# Prediction: the 200 K panel redrawn for deuterium

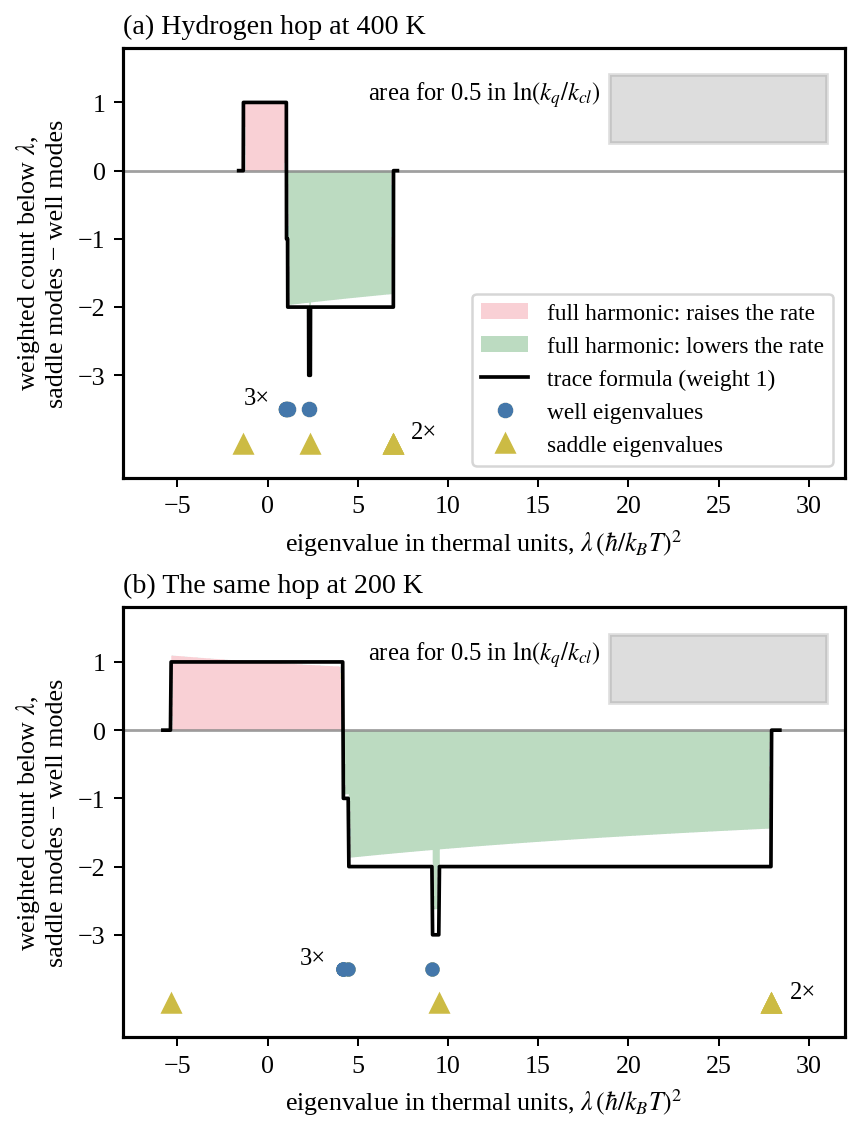

The figure belongs to a harmonic model of a neutral hydrogen atom squeezing through an oxide ring, with round, assumed stiffnesses. Each marker is an eigenvalue $\lambda=\omega^2$ of the mass-weighted Hessian, at the well or at the saddle. The signed area, pink minus green, measures $\ln(k_q/k_{cl})$, the logarithm of the quantum rate over the classical one. The grey box sets the scale: 12 units of area make 0.5.

**The change.** Replace H by D in panel (b), keeping the potential and the 200 K.

**Where the markers go.** Doubling the mass halves $\lambda$ for a mode in which only hydrogen moves. The leftmost triangle, the blue group marked 3× and the triangles marked 2× are such modes, exactly or nearly. I predict that they move about halfway to zero, to roughly −2.7, just above 2, and 14.

The remaining blue point and triangle, which frame the narrow notch in the black line, belong mainly to an oxygen atom. They should stay near 9. The deuterium panel is therefore not a uniformly shrunken copy: its outer edges close in around a notch that hardly moves.

**What the trace formula will say.** It gives every eigenvalue interval weight 1, so the area under the black line is enough. Leaving out the small notch:

- pink: $2.7+2.1=4.8$
- green: $2\times(14-2.2)=23.6$

The net area is −18.8, so $\ln(k_q/k_{cl})\approx-18.8/24\approx-0.8$. The same count on the panel as drawn gives about twice that.

**What the full harmonic result will say.** Its weight depends only on the horizontal coordinate, not on which atom moves. Outside the notch, the sloping green edge already drawn can therefore be reused: follow it to 14 and cut there. The height you read is the predicted height of the new right-hand edge.

The white wedge between this edge and the black line is most of the trace formula's error. For deuterium it is half as long, and it loses its deepest part, so its mean depth falls to about 0.6 of the old one. The error should drop to about $0.5\times0.6=0.3$ of its hydrogen value, while the correction itself only halves. The cheap formula improves faster than the effect fades.

**A check against the other setting.** Keep hydrogen and warm it to $200\sqrt2\approx283$ K. Now every eigenvalue halves in thermal units, oxygen's included, and the notch slides to between 4 and 5. The outer edges land almost where deuterium put them, so the two predicted panels have nearly equal net areas. The notch tells them apart: temperature rescales the whole axis, whereas an isotope moves only the modes in which its atom takes part.